# A cross section from percentages

A bare oxygen nucleus can capture a slow electron by emitting one photon, which leaves the electron in some shell $n$. The map shows how these captures are shared among the shells, according to nonrelativistic dipole theory for a point nucleus without external fields. Here $Z$ is the nuclear charge, $k$ the electron's wave number and $a_0$ the Bohr radius. The contours are drawn smoothly between whole values of $n$.

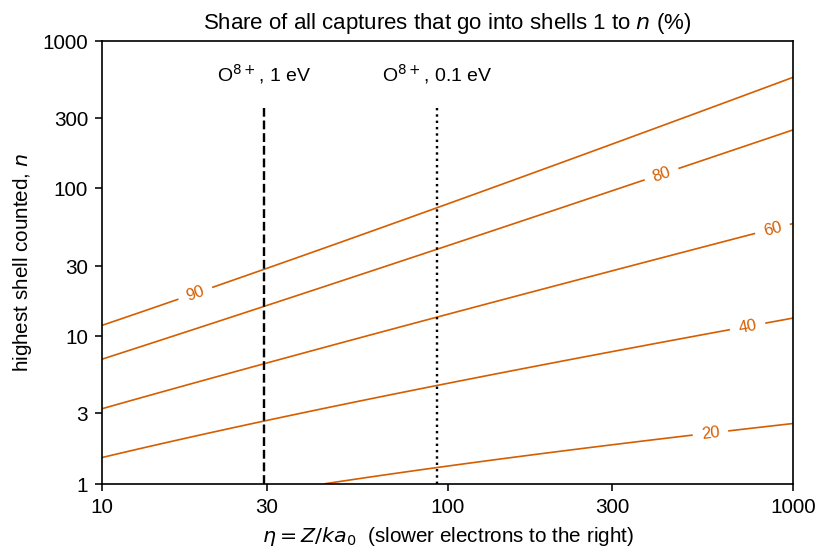

## Exercise

The Kramers formula gives the approximate cross section for capture into one shell:

$$\sigma_n\approx\frac{A}{n\,(1+n^2/\eta^2)}.$$

For O$^{8+}$ and 0.1 eV electrons, $A=1.83\times10^{-22}\ \mathrm{m^2}$.

1. Estimate the total capture cross section at 0.1 eV from the 40 and 60 contours, using only the $1/n$ part of the formula.
2. Repeat the estimate with the 80 and 90 contours. Is $1/n$ still enough?
3. How does the ratio $\sigma_{\rm tot}/A$ change towards slower electrons? Answer from the shape of the map alone.

## Solution

**1.** The dotted line meets the two contours at $n\approx4.6$ and $n\approx13.5$. The shells between them hold 20% of all captures. A sum of $1/n$ over whole shells is close to an integral whose limits are shifted by one half:

$$0.20\,\sigma_{\rm tot}\approx A\ln\frac{14.0}{5.1}\approx1.01\,A .$$

Hence $\sigma_{\rm tot}\approx5.05\,A\approx9.2\times10^{-22}\ \mathrm{m^2}$. The percentages supply the fraction, and the known strength of a few shells supplies the scale.

**2.** The crossings are now near 39 and 74, and 10% of the captures lie between them. The $1/n$ rule gives $\ln(74.5/39.5)\approx0.63$, so $\sigma_{\rm tot}\approx6.3\,A$, well above the first result.

The dotted line stands at $\eta\approx93$, so these shells are no longer far below $n=\eta$, where the binding energy equals the electron's initial energy. The bracket in the formula now matters. Integrating the full expression subtracts

$$\tfrac12\ln\frac{1+(74.5/93)^2}{1+(39.5/93)^2}\approx0.16$$

and leaves 0.47. Thus $\sigma_{\rm tot}\approx4.7\,A\approx8.6\times10^{-22}\ \mathrm{m^2}$.

This second value is the better one. In the exact theory the low shells capture several per cent less than Kramers predicts, which inflates the first estimate. The error is much smaller for shells close to $n=\eta$.

**3.** Follow the 40 and 60 contours to the right: the vertical gap between them widens. On a logarithmic axis that gap is nearly $\ln(n_{60}/n_{40})$, which is about $0.20\,\sigma_{\rm tot}/A$ while both contours stay well below $n=\eta$. So $\sigma_{\rm tot}/A$ rises as the electrons slow down. Since $A$ itself grows as $1/E$, with $E$ the electron energy, the total cross section grows faster than $1/E$. The extra growth comes from the high shells. The bracket in the formula holds them well below $A/n$ only from about $n=\eta$ upwards, and this limit moves to higher $n$ as the electrons slow down.